# Focusing energy along a close-packed ⟨111⟩ row

**Student:** A recoil in tungsten knocks its neighbour along a close-packed row, and that neighbour knocks the next. Why should the direction of motion turn towards the row at low energy and away from it at high energy?

**Lecturer:** Because the atoms act as if they were larger at low energy. Take an isolated straight row of equal atoms of mass $m$, at rest on sites a distance $D$ apart. Two atoms at separation $r$ repel each other with

$$V(r)=B\,e^{-r/a},\qquad B>0,\; a>0 .$$

An atom leaves its site with kinetic energy $E=mv^2/2$ at an angle $\theta$ to the row. I treat its collision with the next atom as a collision of smooth hard spheres. Their centres are a distance $R(E)$ apart at contact, and $R$ is fixed by

$$V(R)=\frac{E}{2}.$$

The claim is that small angles shrink from one collision to the next if and only if

$$E<E_f,\qquad E_f=2B\,e^{-D/(2a)} .$$

The claim refers to energies for which $0<R<D$, so that the spheres start apart.

**Student:** I want to see it twice, by arguments that don't lean on each other.

## First route: the triangle at contact

**Lecturer:** Let $O$ be the site the moving atom leaves and $P$ the site of the next atom, so $OP=D$. At contact the moving atom is at $Q$, with $QP=R$. Smooth spheres push along the line of centres. The struck atom was at rest, so it leaves along the continuation of $QP$. Call the angle between that line and the row $\varphi$. The struck atom moves to the opposite side of the row from $Q$.

In the triangle $OQP$ the angle at $O$ is $\theta$, the angle at $P$ is $\varphi$, and the angle at $Q$ is $\pi-\theta-\varphi$. The side $D$ faces $Q$ and the side $R$ faces $O$. The sine rule gives

$$\frac{D}{\sin(\theta+\varphi)}=\frac{R}{\sin\theta}
\quad\Longrightarrow\quad
\sin(\theta+\varphi)=\frac{D}{R}\sin\theta .$$

For small angles, to first order,

$$\varphi=\lambda\theta,\qquad \lambda=\frac{D}{R}-1 .$$

Since $R<D$, $\lambda$ is positive. The angle shrinks when $\lambda<1$, which means $R>D/2$.

**Student:** That is geometry. Where does the energy enter? And why is the diameter set by $E/2$? The moving atom brings all of $E$.

**Lecturer:** It can't spend all of $E$ on repulsion, because the total momentum $mv$ has to survive. In a head-on collision the relative motion has reduced mass $m/2$ and initial speed $v$. Its kinetic energy is

$$\frac12\cdot\frac m2\,v^2=\frac E2 .$$

At closest approach the relative velocity is zero, so this energy has all become potential energy and $V(R)=E/2$. The other half of $E$ is the kinetic energy of the centre of mass. Solving for the diameter,

$$B\,e^{-R/a}=\frac E2\quad\Longrightarrow\quad R=a\ln\frac{2B}{E}.$$

The diameter falls as the energy rises. The focusing condition becomes

$$a\ln\frac{2B}{E}>\frac D2
\quad\Longleftrightarrow\quad
E<2B\,e^{-D/(2a)}=E_f .$$

**Student:** You set the potential energy at the start to zero. The atoms begin at separation $D$, where $V(D)$ isn't zero.

**Lecturer:** Dropping $V(D)$ is a convention of this model, and we can work out its cost. With it kept, the head-on balance reads $V(R)=E/2+V(D)$. Setting $R=D/2$ gives the threshold

$$2B\left(e^{-D/(2a)}-e^{-D/a}\right)=E_f\left(1-e^{-D/(2a)}\right).$$

The relative change is $e^{-D/(2a)}$. We can put a number on it once we have parameters.

**Student:** And if the angle isn't small? Perhaps a large angle focuses above $E_f$.

**Lecturer:** It doesn't. Keep the same $R(E)$ and take $0<\theta<\pi/4$. At first contact the moving atom is still approaching, or at most grazing, so $\theta+\varphi\le\pi/2$. Then $\varphi<\theta$ is equivalent to $\sin(\theta+\varphi)<\sin2\theta$, and the sine rule turns this into

$$\frac DR\sin\theta<2\sin\theta\cos\theta
\quad\Longleftrightarrow\quad
R>\frac{D}{2\cos\theta}.$$

In terms of energy,

$$E<E_f(\theta)=2B\exp\!\left(-\frac{D}{2a\cos\theta}\right).$$

Since $\cos\theta<1$, this limit lies below $E_f$, and it tends to $E_f$ as $\theta\to0$.

**Student:** That covers one collision. The struck atom has a different energy, so the next collision might defocus.

**Lecturer:** Hard spheres of equal mass exchange the velocity components along the line of centres. The struck atom therefore receives $E\cos^2(\theta+\varphi)$, which is at most $E$. Its diameter for the next collision is at least as large as before, and its angle is smaller. Both changes keep the inequality $R>D/(2\cos\theta)$ true, so a sequence that starts to focus continues to do so in this model as long as $R$ stays below $D$.

## Second route: momentum balance and the equation of motion

**Student:** Now do it without the triangle.

**Lecturer:** I'll use conservation laws for the angle and Newton's equation for the diameter. Put the origin at $P$, with $x$ along the row and $y$ across it. The moving atom starts at $(-D,0)$. To first order in $\theta$ its momentum is $(p,\;p\theta)$ with $p=mv$. Let the momenta after the collision be $\mathbf p_1$ for the atom that came in and $\mathbf p_2$ for the struck one.

*Longitudinal part.* Momentum and energy conservation for equal masses read

$$\mathbf p_1+\mathbf p_2=\mathbf p_0,\qquad p_1^2+p_2^2=p_0^2 .$$

Squaring the first and subtracting the second gives $\mathbf p_1\cdot\mathbf p_2=0$. At $\theta=0$ all motion stays on the row, and the outcome varies smoothly with $\theta$. The transverse components are therefore of first order, and

$$p_{1x}\,p_{2x}=-p_{1y}\,p_{2y}=O(\theta^2).$$

The two longitudinal components add up to $p$ up to second order, so one of them is $p$ and the other is of second order.

**Student:** Which one is which? The equations don't say.

**Lecturer:** Contact decides it. If the incoming atom kept $p$, the struck atom would stay at rest in the limit $\theta\to0$, and the first atom would have to pass through it. So $p_{2x}=p$ and $p_{1x}=0$, both up to $O(\theta^2)$.

*Transverse part.* The force between the atoms is central, so the total angular momentum about $P$ is conserved. Before the collision it is

$$L=x\,p_y-y\,p_x=-D\,p\theta .$$

Right after an instantaneous collision the struck atom is still at $P$ and contributes nothing. The other atom is at $x=-R+O(\theta^2)$ and $y=O(\theta)$, with $p_{1x}=O(\theta^2)$. Its angular momentum is $-R\,p_{1y}+O(\theta^3)$. Equating the two values gives, to first order,

$$p_{1y}=\frac DR\,p\theta .$$

Conservation of transverse momentum then leaves

$$p_{2y}=p\theta-p_{1y}=-\left(\frac DR-1\right)p\theta .$$

**Student:** So the incoming atom ends with more transverse momentum than it brought?

**Lecturer:** Yes, because its lever arm about $P$ has shrunk from $D$ to $R$. The struck atom has to carry the difference with the opposite sign. Its signed angle is

$$\theta'=\frac{p_{2y}}{p_{2x}}=-\left(\frac DR-1\right)\theta .$$

The magnitude shrinks when $R>D/2$.

*Diameter.* For the head-on collision let $r(t)$ be the separation, with closest approach at $t=0$. Newton's equation for the relative motion is

$$\frac m2\,\ddot r=\frac Ba\,e^{-r/a}.$$

Try

$$r(t)=R+2a\ln\cosh\frac{vt}{2a}.$$

Its velocity is $\dot r=v\tanh(vt/2a)$, which has the required limits $-v$ long before and $+v$ long after the collision. Inserting it gives

$$\frac m2\cdot\frac{v^2}{2a}\,\operatorname{sech}^2\frac{vt}{2a}
=\frac Ba\,e^{-R/a}\operatorname{sech}^2\frac{vt}{2a}.$$

The time dependence cancels, and

$$B\,e^{-R/a}=\frac{mv^2}{4}=\frac E2 .$$

This is the diameter rule, now obtained from the trajectory. Because $V$ decreases with distance, $R>D/2$ is the same as $V(R)<V(D/2)$, hence

$$\frac E2<V(D/2)=B\,e^{-D/(2a)}
\quad\Longleftrightarrow\quad
E<E_f .$$

## Does anything get replaced?

**Student:** I have an objection to the name "replacement sequence". Focusing needs $R>D/2$. Then the incoming atom touches its neighbour after travelling $D-R$, which is less than half the spacing. It never reaches the midpoint, so it can't take over the neighbour's site.

**Lecturer:** For strictly hard spheres your objection stands: a focused head-on sequence carries momentum and energy, and each atom stops short of the midpoint. The smooth trajectory adds two displacements that hard spheres lack. The centre of mass moves at $v/2$, so the struck atom has velocity $\frac v2(1+\tanh\frac{vt}{2a})$ and the incoming atom has $\frac v2(1-\tanh\frac{vt}{2a})$. Before $t=0$ the struck atom has already advanced by

$$\int_{-\infty}^{0}\frac v2\left(1+\tanh\frac{vt}{2a}\right)dt=a\int_0^\infty(1-\tanh u)\,du=a\ln2 .$$

After $t=0$ the incoming atom advances by the same amount. At $t=0$ the two are $R$ apart, so the incoming atom stops at a distance $R-2a\ln2$ from the neighbour's original site.

Call it a replacement if the atom stops closer to that site than to its own. The condition is

$$R-2a\ln2<\frac D2
\quad\Longleftrightarrow\quad
E>2B\,e^{-D/(2a)}\,e^{-2\ln2}=\frac{E_f}{4}.$$

With the angle rule from hard spheres and the stopping place from the smooth head-on trajectory, focused replacement occupies the window

$$\frac{E_f}{4}<E<E_f .$$

## Numbers for a model row

**Student:** Give me energies.

**Lecturer:** For a model of the close-packed row in body-centred cubic tungsten I assume a spacing $D$ of 0.27 nm, a strength $B$ of 50 keV and a decay length $a$ of 0.02 nm. The energies that follow belong to this model. The focusing energy is 117 eV, and the replacement window begins at 29.3 eV. The requirement $R<D$ holds above 0.137 eV. Keeping $V(D)$ would lower the focusing energy by 0.117 percent.

Now start two sequences at 2° to the row. The last column uses the first-order rule three times with $R$ fixed, since the energy loss per collision is of second order in the angle.

| $E$ (eV) | $R$ (nm) | $\lambda$ | Angle after 3 collisions |
|---|---|---|---|
| 60 | 0.148 | 0.820 | 1.10° |
| 240 | 0.121 | 1.24 | 3.79° |

The first energy lies inside the focused replacement window. The second lies above $E_f$, and its angle grows.

The small-angle ratio $\lambda$ for one collision is plotted against the energy $E$, with $D$ = 0.27 nm, $B$ = 50 keV and $a$ = 0.02 nm held fixed. It rises with energy and crosses 1 at $E_f$, where focusing gives way to defocusing. The window of focused replacement lies between the vertical lines at $E_f/4$ and $E_f$.

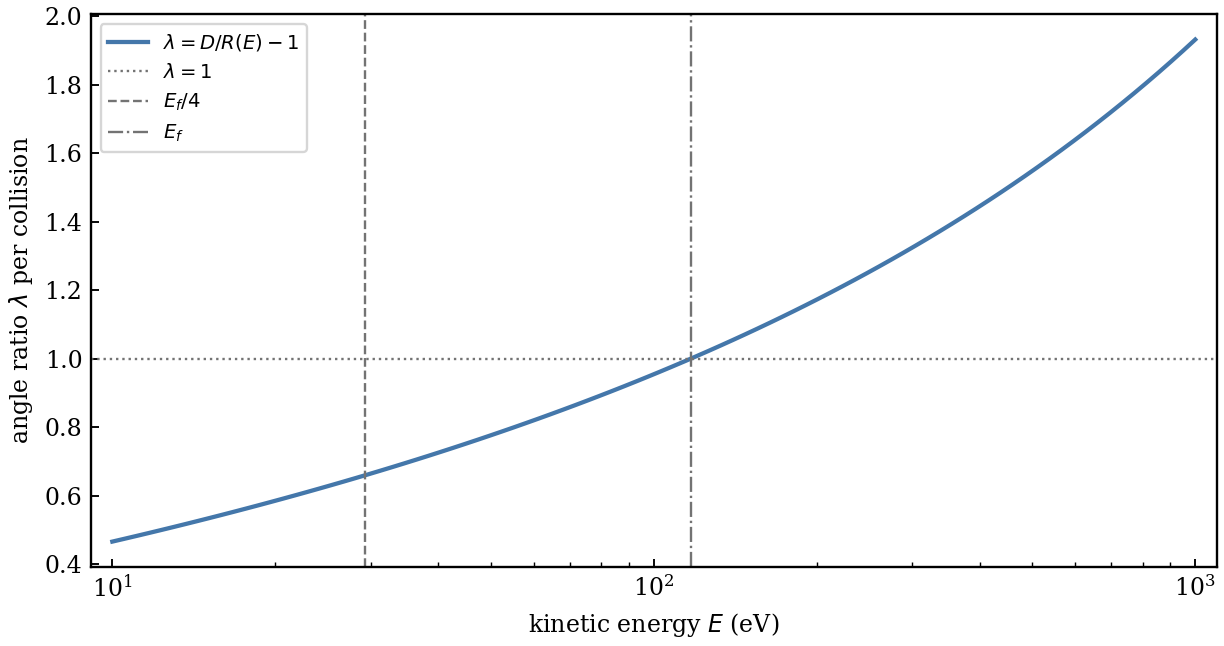

**Student:** And for a start at 10°?

**Lecturer:** The finite-angle formula lowers the limit to 106 eV.

**Student:** If I heat the crystal, the spacing grows. Does that matter?

**Lecturer:** Hold $B$ and $a$ fixed and let $D$ follow the linear expansion coefficient $\alpha_L$. Then

$$\frac{1}{E_f}\frac{dE_f}{dT}=-\frac{D}{2a}\,\alpha_L .$$

The compiled value for tungsten is 4.5 ppm/K at 293 K (Kaye and Laby Online, NPL). With the assumed $D$ and $a$, the focusing energy changes by −30.4 ppm/K at that temperature. The factor $D/(2a)$, here 6.75, multiplies the relative change of the spacing.

## What each route assumes

**Student:** Both routes end at the same formula. What did each one have to put in?

**Lecturer:** They share these premises:

- The row is isolated and straight, and its atoms have equal mass and are at rest on their sites.
- Collisions happen one pair at a time and are elastic.
- The atoms push each other along the line of centres. The first route takes the direction of the struck atom from this, the second the conservation of angular momentum.
- The diameter is the head-on distance of closest approach, used for every angle, with $V(D)$ dropped.

The first route adds:

- The relative energy is conserved up to closest approach. The exponential is needed just to solve $V(R)=E/2$ for $R$.
- No small angle is needed for the sine rule. The small-angle limit enters when $\lambda$ is formed.

The second route adds:

- The angle is small, and terms beyond first order are dropped.
- The collision is instantaneous when the angular momentum is counted, so the struck atom is still on its site.
- The potential is exponential from the start, because the trajectory $r(t)$ solves Newton's equation for that form.

The replacement limit $E_f/4$ rests on the smooth head-on trajectory of an isolated pair and on the midpoint as the dividing line. The focusing limit $E_f$ does not use the midpoint as a dividing line between sites.